# Appendix: Growth constant and solute reservoir of a self-forming silicate layer from thickness readings

## Problem

A Cu-Al film of thickness $h =$ 30 nm lies on SiO$_2$ and is held at 450 °C. Aluminium leaves the film and forms a silicate layer of thickness $X$ at the interface, with $X=0$ at time $t=0$. Three readings are given. They are made for this exercise and rounded as data are.

| Reading | $t_i$ (s) | $X_i$ (nm) |
|---|---|---|
| 1 | 600 | 3.0 |
| 2 | 1800 | 4.3 |
| 3 | 7200 | 5.8 |

Each thickness has a standard uncertainty $\sigma =$ 0.1 nm, rounding included, and the three errors are independent. The times and $h$ are taken as exact.

From readings 1 and 3, find the growth constant $A$, the thickness $X_m$ at complete solute consumption, the permeability of the layer and the initial solute density of the film. Derive the uncertainty of each. Then test the model with reading 2.

## Growth law

The model has these premises:

- The film keeps its thickness $h$, and its solute density $c(t)$ (atoms per volume) is uniform. Initially $c=c_0$.
- The layer binds $n_L$ aluminium atoms per volume. No solute goes elsewhere, and the mobile solute inside the layer is left out of the balance.
- Mobile solute in the layer has density $Kc$ at the metal side and zero at the oxide side, where it reacts. Between them its profile is linear, with a constant diffusion coefficient $D$.

The flux through the layer is then $DKc/X$. Every arriving atom is bound, so

$$n_L\frac{dX}{dt}=\frac{DKc}{X},\qquad h(c_0-c)=n_LX .$$

The second relation gives $c=c_0(1-X/X_m)$ with $X_m=hc_0/n_L$. Inserting this in the first gives

$$\frac{dX}{dt}=\frac{A}{X}\left(1-\frac{X}{X_m}\right),\qquad A=\frac{DKc_0}{n_L}.$$

Separate the variables and set $u=X/X_m$. Since $u/(1-u)=1/(1-u)-1$,

$$At=X_m^2\int_0^{X/X_m}\frac{u\,du}{1-u}=-X_m^2\ln\!\left(1-\frac{X}{X_m}\right)-X_mX .$$

With the function $g(u)=-\ln(1-u)-u$ this reads $At=X_m^2\,g(X/X_m)$.

The two fit parameters lead to two physical quantities. Dividing $A$ by $X_m$ removes both $c_0$ and $n_L$, so the permeability $P=DK$ is

$$P=\frac{Ah}{X_m},\qquad\text{and}\qquad c_0=\frac{n_LX_m}{h}.$$

Hence $P$ follows from the thickness data and $h$, while $c_0$ also needs $n_L$.

## When two readings fix the parameters

Dividing the growth law at $t_3$ by that at $t_1$ eliminates $A$:

$$\frac{t_3}{t_1}=\frac{g(X_3/X_m)}{g(X_1/X_m)} .$$

To count the solutions, define the logarithmic slope

$$s(u)=\frac{d\ln g}{d\ln u}=\frac{u^2}{(1-u)\,g(u)} .$$

For $0<u<1$ the series are $g=\sum_{n\ge2}u^n/n$ and $u\,g'=\sum_{n\ge2}u^n$. Thus $s$ is the mean of $n$ taken with the weights $u^n/n$. Differentiating this mean gives

$$u\frac{ds}{du}=\frac{u^2(2-u)}{(1-u)^2g}-s^2 ,$$

which is the variance of $n$ under the same weights and therefore positive. So $s$ rises with $u$, from 2 at $u\to0$ to infinity at $u\to1$.

Write $s_i=s(X_i/X_m)$. The logarithm of the ratio on the right has the derivative $-(s_3-s_1)$ with respect to $\ln X_m$. This is negative because $X_3>X_1$. As $X_m$ grows from $X_3$ to infinity, the ratio falls steadily from infinity to $(X_3/X_1)^2$. There is one solution if

$$\frac{t_3}{t_1}>\left(\frac{X_3}{X_1}\right)^2,$$

and none otherwise. Here the left side is 12 and the right side is 3.74, so the condition is met.

## Inferred values

With $u_3=X_3/X_m$ as the unknown, the equation to solve is

$$g(u_3)=\frac{t_3}{t_1}\,g\!\left(\frac{X_1}{X_3}u_3\right),\qquad 0<u_3<1 .$$

Its root is $u_3=$ 0.9610. It follows that

- $X_m=X_3/u_3=$ 6.04 nm,
- $A=X_m^2\,g(X_1/X_m)/t_1=$ 0.0115 nm²/s,
- $P=Ah/X_m=$ 0.0574 nm²/s.

For an assumed aluminium density $n_L=$ 20 nm⁻³ in the model layer, the initial solute density is $c_0=$ 4.02 nm⁻³. This last value rests on the assumed $n_L$ and scales with it.

A purely parabolic law, $X^2=2A_0t$, applied to reading 1 alone would give $A_0=$ 0.00750 nm²/s. Its ratio to the inferred constant is

$$\frac{A_0}{A}=\frac{u_1^2}{2g(u_1)},\qquad u_1=\frac{X_1}{X_m},$$

which equals 0.649. It is below 1 because $u^2/2$ is the first term of the series for $g$ and all other terms are positive. Neglecting the depletion of the film thus lowers the inferred growth constant.

## How errors carry through

Let $x_i=\delta X_i/X_i$ be a small relative error of a reading, and let $a$, $m$ and $p$ be the resulting relative errors of $A$, $X_m$ and $P$. The logarithm of the growth law is $\ln A+\ln t_i=2\ln X_m+\ln g(X_i/X_m)$. Its differential at fixed $t_i$ is

$$a=2m+s_i(x_i-m),\qquad i=1,3 .$$

Subtracting the two equations gives $m$, and inserting $m$ in either gives $a$:

$$m=\frac{s_3x_3-s_1x_1}{s_3-s_1},\qquad a=\frac{(s_3-2)s_1x_1-(s_1-2)s_3x_3}{s_3-s_1}.$$

Since $h$ is exact, $p=a-m$:

$$p=\frac{(s_3-1)s_1x_1-(s_1-1)s_3x_3}{s_3-s_1}.$$

For independent errors, set $\epsilon_i=\sigma/X_i$ and add the contributions in quadrature:

$$\frac{\sigma_{X_m}}{X_m}=\frac{\sqrt{s_3^2\epsilon_3^2+s_1^2\epsilon_1^2}}{s_3-s_1},$$

$$\frac{\sigma_A}{A}=\frac{\sqrt{(s_3-2)^2s_1^2\epsilon_1^2+(s_1-2)^2s_3^2\epsilon_3^2}}{s_3-s_1},$$

$$\frac{\sigma_P}{P}=\frac{\sqrt{(s_3-1)^2s_1^2\epsilon_1^2+(s_1-1)^2s_3^2\epsilon_3^2}}{s_3-s_1}.$$

The slopes are $s_1=$ 2.58 and $s_3=$ 10.4. The results are:

| Quantity | Value | Standard uncertainty |
|---|---|---|
| $X_m$ (nm) | 6.04 | 0.15 |
| $A$ (nm²/s) | 0.0115 | 0.0011 |
| $P$ (nm²/s) | 0.0574 | 0.0063 |
| $c_0$ (nm⁻³), at fixed $n_L$ | 4.02 | 0.10 |

For these data, reading 3 contributes more than reading 1 to the variance of $X_m$, while reading 1 contributes more to that of $A$.

The errors of $A$ and $X_m$ are correlated. Their relative covariance is

$$\langle am\rangle=-\frac{(s_3-2)s_1^2\epsilon_1^2+(s_1-2)s_3^2\epsilon_3^2}{(s_3-s_1)^2}.$$

It is negative because both slopes exceed 2. The correlation coefficient is −0.56. In the quotient $A/X_m$ a negative covariance adds to the variance, so $P$ has a larger relative uncertainty than $A$.

### Check of the linear formulas

The equations can also be solved anew with one reading shifted by the full $\sigma$:

| Shift | $X_m$ solved (nm) | $X_m$ linear (nm) | $A$ solved (nm²/s) | $A$ linear (nm²/s) |
|---|---|---|---|---|
| $X_1+\sigma$ | 5.977 | 5.969 | 0.01265 | 0.01262 |
| $X_1-\sigma$ | 6.112 | 6.102 | 0.01052 | 0.01048 |
| $X_3+\sigma$ | 6.176 | 6.174 | 0.01140 | 0.01139 |
| $X_3-\sigma$ | 5.899 | 5.897 | 0.01171 | 0.01170 |

In every row the solved and linear values differ by less than one tenth of the standard uncertainty of the quantity.

### Common scale error and choice of times

If both thicknesses carry the same relative error $x$, as from a wrong length calibration, the formulas reduce to $m=x$, $a=2x$ and $p=x$. The denominator $s_3-s_1$ cancels, so such an error passes unchanged to $X_m$ and $P$ and is doubled in $A$.

Independent errors behave differently. For small $u$ the series gives $s=2+\tfrac23u+\dots$, so two early readings lead to

$$m\approx\frac{3X_m\,(x_3-x_1)}{X_3-X_1}.$$

At fixed ratio $X_3/X_1$ and fixed relative errors with $x_3\ne x_1$, this grows without bound as both thicknesses become small against $X_m$. In the opposite limit, $X_3\to X_m$ at fixed relative errors, $s_3\to\infty$ and

$$m\to x_3,\qquad a\to s_1x_1-(s_1-2)x_3 .$$

A late reading then passes its relative error to $X_m$ without amplification.

## Test with the unused reading

To predict $X$ at $t_2$, the growth law is solved for the thickness. With $v=1-X/X_m$ and $\theta=At/X_m^2$ it becomes $-\ln v-1+v=\theta$, or $-v\,e^{-v}=-e^{-1-\theta}$. Since $-v$ lies between $-1$ and 0, the principal branch $W_0$ of the Lambert function applies:

$$X(t)=X_m\left[1+W_0\!\left(-e^{-1-At/X_m^2}\right)\right].$$

At $t_2$ this gives $X_2^{\rm p}=$ 4.39 nm. Its relative error $x_2^{\rm p}$ obeys the same differential, $a=2m+s_2(x_2^{\rm p}-m)$, where $s_2$ is taken at $X_2^{\rm p}/X_m$. Inserting $a$ and $m$ gives

$$x_2^{\rm p}=\frac{(s_3-s_2)s_1x_1+(s_2-s_1)s_3x_3}{s_2(s_3-s_1)} .$$

Because $s_1<s_2<s_3$, both weights are positive, and they add up to 1. The prediction between the two fitted times thus has a relative error that is a weighted mean of $x_1$ and $x_3$. Adding the two contributions in quadrature gives the standard uncertainty $\sigma_2^{\rm p}=$ 0.10 nm.

Reading 2 was not used in the fit, so its error is independent of the prediction. The difference $X_2-X_2^{\rm p}$ is −0.086 nm, and its standard uncertainty $\sqrt{\sigma^2+(\sigma_2^{\rm p})^2}$ is 0.14 nm. The difference is smaller in magnitude than this uncertainty, so reading 2 is consistent with the growth law and the inferred parameters.

Time $t$ is varied in the plot of the layer thickness, with $A=$ 0.0115 nm²/s and $X_m=$ 6.04 nm held fixed in the growth law and $A_0=$ 0.00750 nm²/s in the parabolic law. The growth law passes through the two fitted readings, runs close to reading 2 and flattens towards $X_m$. The parabola through reading 1 lies above both later readings and crosses $X_m$, because it neglects the depletion of the film.

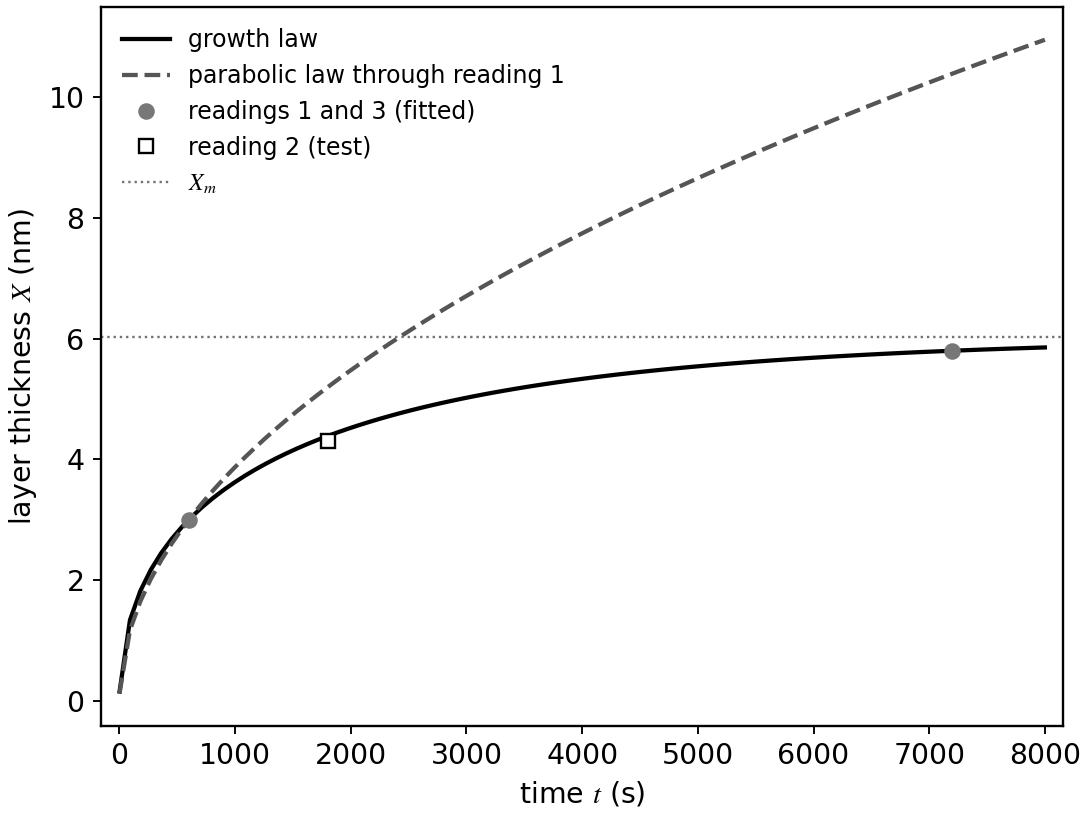

